1. Beside "two surfaces cross": what is assumed

The nuclei are clamped, and Ĥ(R) is the electronic Hamiltonian, nuclear repulsion included, at the geometry R. Its eigenvalues are the Born–Oppenheimer surfaces. Four premises are used.

(a) Ĥ contains no spin–orbit coupling and no magnetic field. The states considered share one total spin and spin projection, and the matrix elements between them are taken real.

(b) At a geometry R₀ two of these states have the same energy E₀, and a finite gap separates the pair from the rest.

(c) Near R₀ the space spanned by the pair has a real orthonormal basis |1⟩, |2⟩ that varies smoothly with R, and the 2 × 2 matrix V with elements V_ij = ⟨i|Ĥ|j⟩ has continuous second derivatives. The eigenvalues of V are the two surfaces. Smoothness is asked of the basis, not of the individual eigenstates.

(d) The two vectors G and H defined in comment 2 are linearly independent.

The displacement Q = R − R₀ lists the Cartesian displacements of all nuclei, without mass weighting. Lengths and angles are those of the Euclidean scalar product in this space.

2. Beside "to first order": where the derivatives of the basis go

The product rule gives three terms:

∇V_ij = ⟨i|∇Ĥ|j⟩ + ⟨∇i|Ĥ|j⟩ + ⟨i|Ĥ|∇j⟩.

At R₀ both basis states are eigenstates with energy E₀. The last two terms therefore add up to E₀∇⟨i|j⟩, which vanishes because the basis is orthonormal at every geometry. The linear part of V is thus fixed by the matrix elements of ∇Ĥ at R₀. A real symmetric 2 × 2 matrix has three independent elements, so there are three gradient vectors, each evaluated at R₀:

S = ½∇(V₁₁ + V₂₂),  G = ½∇(V₁₁ − V₂₂),  H = ∇V₁₂.  (1)

The factor ½ in G is part of the convention. From here on energies are measured from E₀, and terms beyond first order in Q are set aside until comment 11. Then

V₁₁ = S·Q + G·Q,  V₂₂ = S·Q − G·Q,  V₁₂ = H·Q.

The secular equation is (S·Q − E)² − (G·Q)² − (H·Q)² = 0, with the roots

E± = S·Q ± √[(G·Q)² + (H·Q)²].  (2)

The gap closes when G·Q and H·Q both vanish. By premise (d) these are two independent conditions. The plane spanned by G and H, in which every displacement opens the gap linearly, is the branching plane. The directions perpendicular to it keep the degeneracy to first order and are the directions of the seam.

3. Beside "take G and H orthogonal": why this is allowed

Any rotation of a degenerate pair is again a pair of eigenstates, so G and H depend on a choice. With a constant angle β put

|1′⟩ = cos β |1⟩ + sin β |2⟩,  |2′⟩ = −sin β |1⟩ + cos β |2⟩.

Multiplying out the matrix elements leaves the trace unchanged and gives

½(V′₁₁ − V′₂₂) = ½(V₁₁ − V₂₂) cos 2β + V₁₂ sin 2β,
V′₁₂ = −½(V₁₁ − V₂₂) sin 2β + V₁₂ cos 2β.

Hence S stays as it is, while G and H mix through twice the angle:

G′ = G cos 2β + H sin 2β,  H′ = −G sin 2β + H cos 2β.  (3)

The sum G·G + H·H is unchanged, and the double-angle formulas give

2G′·H′ = 2G·H cos 4β − (G·G − H·H) sin 4β,
G′·G′ − H′·H′ = (G·G − H·H) cos 4β + 2G·H sin 4β.

Define D = √[(G·G − H·H)² + 4(G·H)²]. For D > 0 choose

cos 4β = (G·G − H·H)/D,  sin 4β = 2G·H/D.  (4)

Substitution makes the first of the two expressions zero and the second equal to D. The new vectors are orthogonal, and G′ is the longer one. Their lengths g and h obey

g² = ½(G·G + H·H + D),  h² = ½(G·G + H·H − D).  (5)

For D = 0 the vectors are orthogonal and equally long from the start, and any β serves. The transformation (3) is invertible, so G′ and H′ remain independent, and g ≥ h > 0 in both cases.

4. Beside "in polar coordinates": the missing lines

Lay the x axis along G′ and the y axis along H′, and let s_x and s_y be the components of S along them. For Q in the branching plane G′·Q = gx and H′·Q = hy, so (2) becomes

E± = s_x x + s_y y ± √(g²x² + h²y²).  (6)

The orthogonality gained in comment 3 has removed the term in xy under the root. Now set x = r cos θ and y = r sin θ. With cos²θ = ½(1 + cos 2θ) and sin²θ = ½(1 − cos 2θ), the radicand is

r²[½(g² + h²) + ½(g² − h²) cos 2θ].

Define the pitch δ > 0 and the asymmetry Δ by

δ² = (g² + h²)/2,  Δ = (g² − h²)/(g² + h²).  (7)

The radicand is then δ²r²(1 + Δ cos 2θ). Adding and subtracting inverts the definitions:

g² = δ²(1 + Δ),  h² = δ²(1 − Δ).  (8)

Since g ≥ h > 0, the asymmetry lies in 0 ≤ Δ < 1. Define the relative tilt σ ≥ 0 and the tilt heading θ_s by

s_x = δσ cos θ_s,  s_y = δσ sin θ_s.  (9)

The linear term is δσr(cos θ cos θ_s + sin θ sin θ_s) = δσr cos(θ − θ_s). Together,

E± = δr[σ cos(θ − θ_s) ± √(1 + Δ cos 2θ)].  (10)

For σ = 0 the heading is undefined and drops out of (10).

5. Beside "pitch, asymmetry and tilt": what each one measures

The half gap ½(E₊ − E₋) rises along a ray with the slope δ√(1 + Δ cos 2θ). The average of cos 2θ over a full turn is zero, so δ is the root mean square of this slope. It has the dimension of energy per length, whereas Δ and σ are pure numbers.

The slope of the half gap is greatest, g, along x and least, h, along y. A line of constant gap is therefore an ellipse with its long axis along y and the axis ratio g/h = √[(1 + Δ)/(1 − Δ)]. It is a circle for Δ = 0.

The mean energy ½(E₊ + E₋) is a plane. It rises most steeply towards θ_s, with the slope δσ, so σ is the slope of the mean in units of the pitch. The tilt adds the same amount to both surfaces and does not enter the gap.

6. Beside "peaked or sloped": a definition, then the proof

Call the cone peaked if E₊ > 0 and E₋ < 0 on every ray of the branching plane. The apex is then the lowest point of the upper sheet and the highest point of the lower sheet in that plane. Call it sloped if there is a ray on which E₊ < 0, so that both sheets descend from the apex. Equation (6) gives

E₋(x, y) = −E₊(−x, −y),  (11)

so it suffices to examine the upper sheet.

The angular dependence of the root can be removed by stretching the axes. Put

gx = ρ cos φ,  hy = ρ sin φ,  with ρ = √(g²x² + h²y²).

Because g and h are positive, this maps the rays of the plane one to one onto themselves and leaves the sign of the energy on each as it was. Equation (6) becomes

E± = ρ[(s_x/g) cos φ + (s_y/h) sin φ ± 1].

The two coefficients form a vector whose squared length is

P = (s_x/g)² + (s_y/h)².  (12)

Write s_x/g = √P cos φ_s and s_y/h = √P sin φ_s. Then

E± = ρ[√P cos(φ − φ_s) ± 1].  (13)

For the upper sheet the bracket takes its least value, 1 − √P, at φ = φ_s + π. Undoing the stretch shows that this critical ray points along

(x, y) ∝ −(s_x/g², s_y/h²).  (14)

Three cases follow. For P < 1 the bracket is positive on every ray, and the cone is peaked. For P > 1 it is negative on the critical ray, and the cone is sloped. For P = 1 the upper sheet is level along the critical ray and rises on all others, which is the border between the two.

Equation (13) also gives P a geometrical meaning. The contour E₊ = ε > 0 is ρ = ε/[1 + √P cos(φ − φ_s)], the polar equation of a conic with its focus at the apex and eccentricity √P in the stretched plane. A stretch preserves the type of a conic. The contours of the upper sheet are thus closed ellipses for a peaked cone and open branches of hyperbolas for a sloped one.

7. Beside "in terms of σ, Δ and θ_s": the conversion

Insert (8) and (9) into (12). The pitch cancels:

P = σ²[cos²θ_s/(1 + Δ) + sin²θ_s/(1 − Δ)].

Over the common denominator 1 − Δ² the numerator of the bracket is

(1 − Δ) cos²θ_s + (1 + Δ) sin²θ_s = 1 − Δ cos 2θ_s.

The criterion therefore reads

P = σ²(1 − Δ cos 2θ_s)/(1 − Δ²),  peaked for P < 1, sloped for P > 1.  (15)

Multiplying all three gradients by a common positive factor changes δ and leaves P alone, so the steepness of a cone does not decide its type.

Comment 3 left the signs of the axes open. Reversing the sign of |2′⟩ reverses H′, and adding π/2 to β reverses both G′ and H′. These changes turn θ_s into −θ_s, π + θ_s or, combined, π − θ_s. All have the same cos 2θ_s and hence the same P.

8. Beside "the tilt decides": two tests that differ from the criterion

The first test compares σ with 1. For Δ = 0 it agrees with (15), since then P = σ². For Δ > 0 the heading matters. As cos 2θ_s runs from 1 to −1, P runs through the interval

σ²/(1 + Δ) ≤ P ≤ σ²/(1 − Δ).

A cone with σ² < 1 − Δ is peaked for every heading, and one with σ² > 1 + Δ is sloped for every heading. Between these limits the same tilt gives a peaked cone when it points along the steep x axis and a sloped cone when it points along the shallow y axis.

The second test looks along θ = θ_s + π, where the mean energy falls fastest. There (10) gives E₊ = δr[−σ + √(1 + Δ cos 2θ_s)], which is negative when the quantity

P₁ = σ²/(1 + Δ cos 2θ_s)

exceeds 1. Subtract it from (15) and use (1 − Δ² cos²2θ_s) − (1 − Δ²) = Δ² sin²2θ_s:

P − P₁ = σ²Δ² sin²2θ_s/[(1 − Δ²)(1 + Δ cos 2θ_s)] ≥ 0.  (16)

So P₁ > 1 proves that a cone is sloped, but P₁ < 1 does not prove that it is peaked. The reason is visible in (14). The critical ray weights the components of S by 1/g² and 1/h², which turns it from the steepest descent of the mean towards the axis along which the gap opens slowly.

9. Beside "both surfaces go downhill": in which directions

The two energies have the same sign where their product is positive. From (10),

E₊E₋ = δ²r²[σ² cos²(θ − θ_s) − 1 − Δ cos 2θ].

Use cos²(θ − θ_s) = ½[1 + cos(2θ − 2θ_s)] and collect the terms in cos 2θ and sin 2θ. With an amplitude A ≥ 0 and an angle θ₀ defined by

A cos 2θ₀ = ½σ² cos 2θ_s − Δ,  A sin 2θ₀ = ½σ² sin 2θ_s,  (17)

the product is

E₊E₋ = δ²r²[A cos(2θ − 2θ₀) − (1 − ½σ²)].

Squaring and adding the two parts of (17) gives A² = ¼σ⁴ − σ²Δ cos 2θ_s + Δ², and so

A² − (1 − ½σ²)² = σ²(1 − Δ cos 2θ_s) − (1 − Δ²) = (1 − Δ²)(P − 1).

For P > 1 the amplitude thus exceeds |1 − ½σ²|, and the product changes sign as θ goes round. It is positive in two opposite wedges, centred on θ₀ and θ₀ + π, each with the full opening angle w given by

cos w = (1 − ½σ²)/A,  0 < w < π.  (18)

By (11), both sheets lie below the apex in one wedge and above it in the other. Equation (17) fixes θ₀ up to a multiple of π, and we take it to be the centre of the descending wedge. The upper sheet is then negative for θ₀ − w/2 < θ < θ₀ + w/2.

10. Beside "a property of the intersection": what P is independent of

In any electronic basis split S as

S = aG + bH + S⊥,

with S⊥ perpendicular to the branching plane. Scalar products with G and H give two linear equations for a and b:

a G·G + b G·H = S·G,  a G·H + b H·H = S·H.  (19)

Under the rotation (3) the part of S in the plane stays fixed, so the pair (a, b) rotates through 2β just as (G, H) does, and a² + b² is unchanged. In the orthogonal basis a = s_x/g and b = s_y/h. Hence in every basis

P = a² + b²,  (20)

and P can be found without determining β.

Next change the nuclear coordinates by an invertible linear map Q = LQ′; mass weighting is one such map. The chain rule multiplies each of the three gradients by the transpose of L. If S⊥ = 0, the relation S = aG + bH survives with the same a and b, and P is unchanged. The quantities δ, Δ, σ and θ_s are built from lengths and angles, which L can alter, so their values belong to the convention of comment 1.

The condition S⊥ = 0 holds at a point of lowest energy on the seam. There the mean energy is stationary under the two constraints V₁₁ − V₂₂ = 0 and V₁₂ = 0, and by the Lagrange multiplier theorem its gradient is a combination of theirs. If instead S⊥ ≠ 0, equation (2) shows that a step along −S⊥ lowers both energies, whatever the value of P. The word "peaked" then describes the section through the branching plane in the chosen coordinates.

11. Beside "close to the apex": how close

By premise (c) and Taylor's theorem, the matrix that was set aside in comment 2 has a spectral norm of at most Kr² within some radius r₁ of the apex in the branching plane, with a constant K > 0. By Weyl's inequality it shifts each eigenvalue by at most Kr². Also ρ ≥ hr, because g ≥ h. Equation (13) therefore gives for the full surfaces:

for P < 1, on every ray, E₊ ≥ (1 − √P)hr − Kr² and E₋ ≤ −(1 − √P)hr + Kr²;

for P > 1, on the critical ray, E₊ ≤ −(√P − 1)hr + Kr².

In both cases the linear term fixes the sign for all r > 0 smaller than both r₁ and

r_c = h|1 − √P|/K.  (21)

Under premises (a) to (d) the classification thus holds for the full surfaces in a finite neighbourhood of the apex whenever P ≠ 1. At P = 1 the linear term vanishes on the critical ray, and the sign there is left to the higher orders.

12. Beside "for example, ethylene": two model cones

Consider two kinds of geometry of C₂H₄. In the twisted-pyramidalised one the CH₂ groups are twisted against each other and one of them is bent into a pyramid. In the ethylidene one a hydrogen atom has moved to the other carbon, giving CH₃CH. Let a model cone TP stand for an intersection of the first kind and a model cone ED for one of the second. All their parameters are assumed round values, so the results describe the two models and do not classify the intersections of the real molecule.

Take S⊥ = 0 in both. In an orthonormal frame of each branching plane, with its first axis along G, the assumed gradients in eV/Å are

TP: G = (3.0, 0), H = (1.0, 2.0), S = (2.5, 1.0);
ED: G = (3.0, 0), H = (2.0, 1.5), S = (1.0, 2.0).

Neither pair G, H is orthogonal. Equations (3) to (5), (7), (9) and (15) give:

Quantity | TP | ED
rotation β (degrees) | 14.1 | 19.3
g (eV/Å) | 3.26 | 3.71
h (eV/Å) | 1.84 | 1.21
s_x (eV/Å) | 2.68 | 1.47
s_y (eV/Å) | 0.233 | 1.68
pitch δ (eV/Å) | 2.65 | 2.76
asymmetry Δ | 0.515 | 0.807
relative tilt σ | 1.02 | 0.810
heading θ_s (degrees) | 5.0 | 48.9
P | 0.694 | 2.09

The direct route (19) gives (a, b) = (0.667, 0.500) for TP and (−0.556, 1.33) for ED, and (20) returns the same two values of P.

Model TP is peaked although σ > 1, and model ED is sloped although σ < 1. In both, σ² lies between 1 − Δ and 1 + Δ, so the heading decides. The tilt of TP points mainly along the steep axis, while in ED the component s_y by itself exceeds h.

For ED, equations (17) and (18) give a descending wedge of opening 42.5°, from θ = 238.3° to 280.8°. The steepest descent of the mean energy, at 228.9°, lies outside this wedge. Accordingly P₁ = 0.735 is below 1, and the second test of comment 8 misses the descent.

In which directions does a sheet cross the level of the apex? The plot shows the slopes E±/r from (10) against θ, with the parameters of the table, and for TP neither sheet crosses zero. For ED the upper sheet still rises along the marked steepest descent of the mean and is negative only between 238.3° and 280.8°, while the lower sheet is positive in the opposite wedge, as (11) requires.

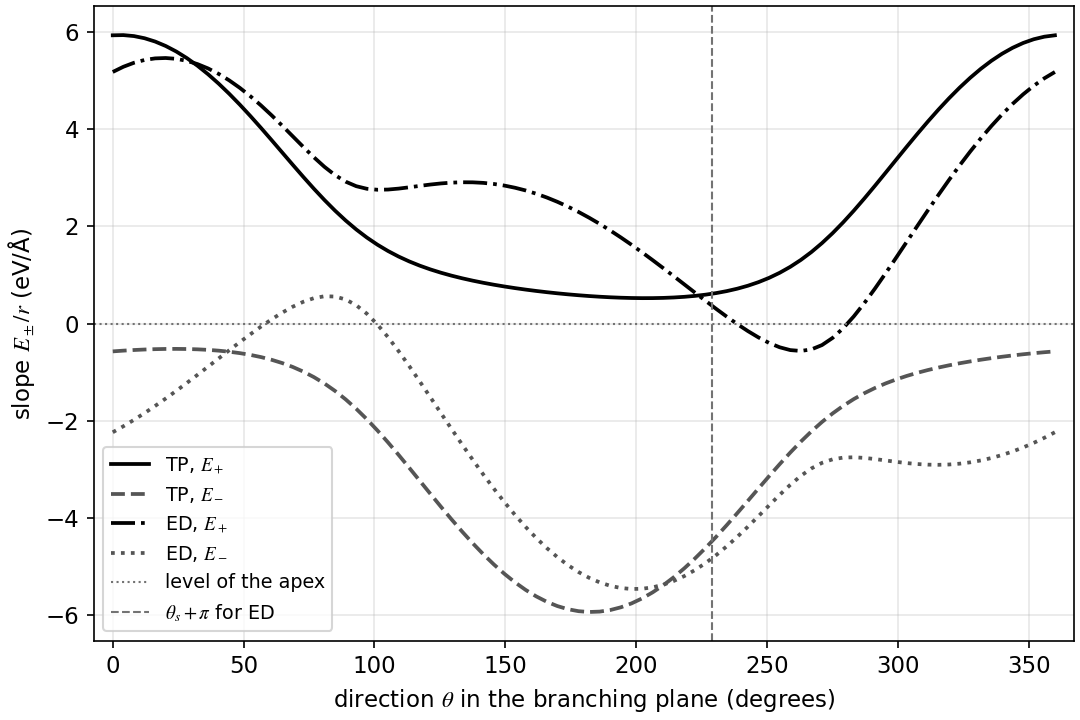

Finally, assume for both models a remainder bound K = 3 eV/Å² out to r₁ = 0.2 Å. Equation (21) gives r_c = 0.102 Å for TP and 0.180 Å for ED. Take a step of 0.05 Å, inside all these radii, along the critical ray of each cone. By (13), TP has E₊ = 26.5 meV and E₋ = −291 meV, while ED has E₊ = −27.9 meV and E₋ = −153 meV. The remainder can shift each value by at most 7.5 meV, too little to change a sign. On its critical ray the upper sheet of the twisted-pyramidalised model still climbs away from the apex, whereas that of the ethylidene model falls below it.